# Solution key: cutoff radius and Givargizov plot for InP wires

**Problem.** A gold droplet, fed by trimethylindium and phosphine, drives axial growth of a cylindrical InP wire of radius $R$. Let $\Omega$ be the solid volume per In–P pair, $\gamma$ the sidewall free energy per area, and $\Delta\mu_0>0$ the chemical potential of a pair in the supply minus that in bulk InP. All three are independent of $R$. The axial rate is $V=b(\Delta\mu/kT)^2$ for $\Delta\mu>0$ and $V=0$ otherwise, where $\Delta\mu$ is the driving force per pair and $k$ is Boltzmann's constant. Find the cutoff, the scaling form, the limits with their leading corrections, and the crossovers.

## (a) Driving force and cutoff

The wire lengthens by $dL$ at constant $R$, while the droplet keeps its volume, shape and composition. The number of pairs added is $dN=\pi R^2\,dL/\Omega$, and the new sidewall area is $2\pi R\,dL$. Hence

$$dG=-\Delta\mu_0\,dN+2\pi R\gamma\,dL,\qquad \Delta\mu=-\frac{dG}{dN}=\Delta\mu_0-\frac{2\Omega\gamma}{R}.$$

Setting $\Delta\mu=0$ gives

$$R_{\min}=\frac{2\Omega\gamma}{\Delta\mu_0}.$$

For $R\le R_{\min}$ the rate is zero. The condition $\Delta\mu>0$ excludes the positive values that the square would give below the cutoff.

## (b) Dimensional analysis

By (a), $\Omega$ and $\gamma$ enter through their product. The six quantities $V,b,R,\Omega\gamma,\Delta\mu_0,kT$ contain three independent dimensions (length, time, energy), so three groups remain:

$$v=\frac{V}{b},\qquad s=\frac{\Delta\mu_0}{kT},\qquad \rho=\frac{R}{R_{\min}}.$$

The rate law becomes

$$v=s^2\left(1-\frac1\rho\right)^2\quad(\rho>1).$$

With $V_\infty=bs^2$, the ratio $V/V_\infty$ depends on $\rho$ alone.

## (c) Limits and crossovers

**Radius.** For thick wires,

$$\frac{V}{V_\infty}=1-\frac{2R_{\min}}{R}+\frac{R_{\min}^2}{R^2}.$$

The leading correction is $-2R_{\min}/R$. Just above cutoff, put $R=R_{\min}(1+\varepsilon)$:

$$\frac{V}{V_\infty}=\frac{\varepsilon^2}{(1+\varepsilon)^2}=\varepsilon^2-2\varepsilon^3+\dots$$

The leading forms $1$ and $\varepsilon^2$ meet at $\varepsilon=1$, so the crossover is $R=2R_{\min}$, where $V=V_\infty/4$. Half of $V_\infty$ is reached at $R=(2+\sqrt2)R_{\min}$. The curve $V(R)$ has its inflection at $R=\tfrac32R_{\min}$.

**Supply and surface parameters.** At $R=2R_{\min}$ the capillary cost $2\Omega\gamma/R$ equals the remaining driving force. The same criterion defines the other crossovers. Each row varies one parameter and fixes the rest.

| Parameter | Threshold | Far from threshold | Near threshold | Crossover |
|---|---|---|---|---|
| $\Delta\mu_0$ | $\Delta\mu_c=2\Omega\gamma/R$ | $V\simeq b(\Delta\mu_0/kT)^2(1-2\Delta\mu_c/\Delta\mu_0)$ | $V=b[(\Delta\mu_0-\Delta\mu_c)/kT]^2$ | $2\Delta\mu_c$ |
| $\gamma$ | $\gamma_c=R\Delta\mu_0/(2\Omega)$ | $V\simeq V_\infty(1-2\gamma/\gamma_c)$ | $V=V_\infty(1-\gamma/\gamma_c)^2$ | $\gamma_c/2$ |
| $\Omega$ | $\Omega_c=R\Delta\mu_0/(2\gamma)$ | $V\simeq V_\infty(1-2\Omega/\Omega_c)$ | $V=V_\infty(1-\Omega/\Omega_c)^2$ | $\Omega_c/2$ |

Growth requires $\Delta\mu_0$ above its threshold, but $\gamma$ and $\Omega$ below theirs.

**Temperature and prefactor.** At fixed $b,\Delta\mu_0,\gamma,\Omega$, the rate scales as $T^{-2}$ without correction terms, and $R_{\min}$ does not change. The rate is linear in $b$. The boundary between $V<b$ and $V>b$ is $\Delta\mu=kT$; for $\Delta\mu_0>kT$ it lies at

$$R_T=\frac{R_{\min}}{1-kT/\Delta\mu_0}.$$

## (d) Givargizov plot

Taking the positive root for $R>R_{\min}$,

$$\sqrt V=A-\frac BR,\qquad A=\frac{\sqrt b\,\Delta\mu_0}{kT},\qquad B=\frac{2\Omega\gamma\sqrt b}{kT},\qquad R_{\min}=\frac BA.$$

The line leaves one scale undetermined: replacing $(b,\Delta\mu_0,\gamma)$ by $(\lambda^2b,\Delta\mu_0/\lambda,\gamma/\lambda)$, with $\lambda>0$, preserves $A$ and $B$. Given $\Omega$, the plot therefore fixes $\gamma/\Delta\mu_0=R_{\min}/(2\Omega)$, but neither energy separately.

## (e) Numbers for a model InP wire

Take $T=$ 700 K and the assumed parameters $\Omega=$ 0.05 nm³, $\gamma=$ 1.0 J/m², $\Delta\mu_0=$ 0.2 eV and $b=$ 0.1 nm/s. Then:

- cutoff: $R_{\min}=$ 3.12 nm;
- crossover: $2R_{\min}=$ 6.24 nm;
- half of $V_\infty$: $R=$ 10.7 nm;
- boundary $V=b$: $R_T=$ 4.47 nm;
- thick-wire rate: $V_\infty=$ 1.10 nm/s;
- plot: $A=$ 1.05 nm$^{1/2}$ s$^{-1/2}$ and $B=$ 3.27 nm$^{3/2}$ s$^{-1/2}$.

| $R$ (nm) | $\Delta\mu$ (meV) | $V$ (nm/s) | $V_\infty(1-2R_{\min}/R)$ (nm/s) |
|---|---|---|---|
| 5 | 75.2 | 0.155 | −0.273 |
| 10 | 138 | 0.520 | 0.413 |
| 20 | 169 | 0.783 | 0.756 |
| 50 | 188 | 0.966 | 0.962 |

The crossover falls inside the interval from 5 to 50 nm. At 5 nm the wire still grows, but the two-term thick-wire expansion is negative because $R<2R_{\min}$; the full square is required there. The omitted term is $V_\infty(R_{\min}/R)^2$, which at 50 nm equals 0.00428 nm/s.

Wire radius $R$ is varied in the plot of the full rate law and its two-term thick-wire expansion, with $T=$ 700 K, $\Omega=$ 0.05 nm³, $\gamma=$ 1.0 J/m², $\Delta\mu_0=$ 0.2 eV and $b=$ 0.1 nm/s held fixed. The full rate is zero up to $R_{\min}$ and then rises towards $V_\infty$. The expansion approaches it for thick wires but crosses zero at $2R_{\min}$, where the full rate is still $V_\infty/4$.

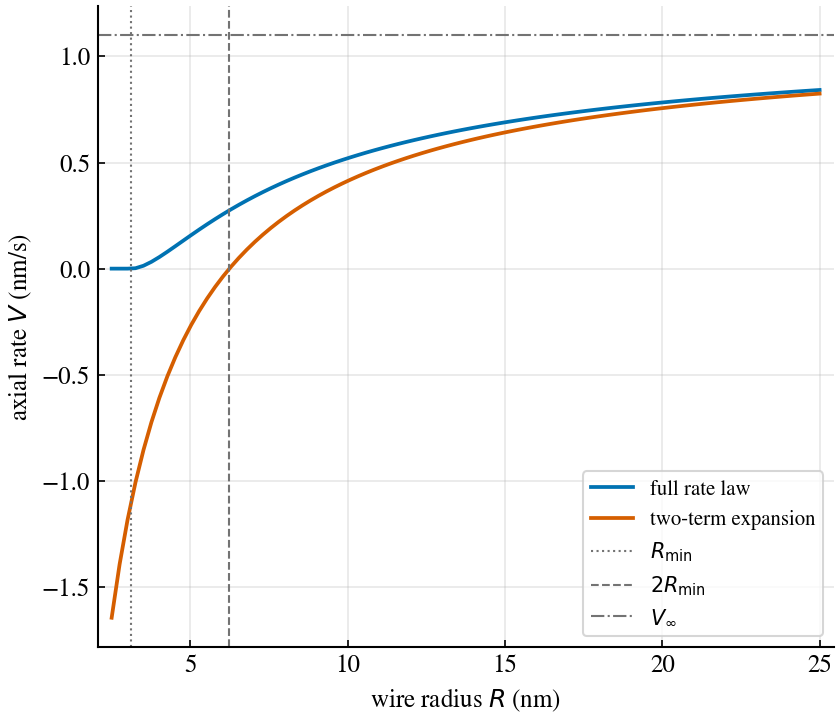

**Final answer:** $R_{\min}=2\Omega\gamma/\Delta\mu_0$, and $\sqrt V=(\sqrt b\,\Delta\mu_0/kT)(1-R_{\min}/R)$ for $R>R_{\min}$.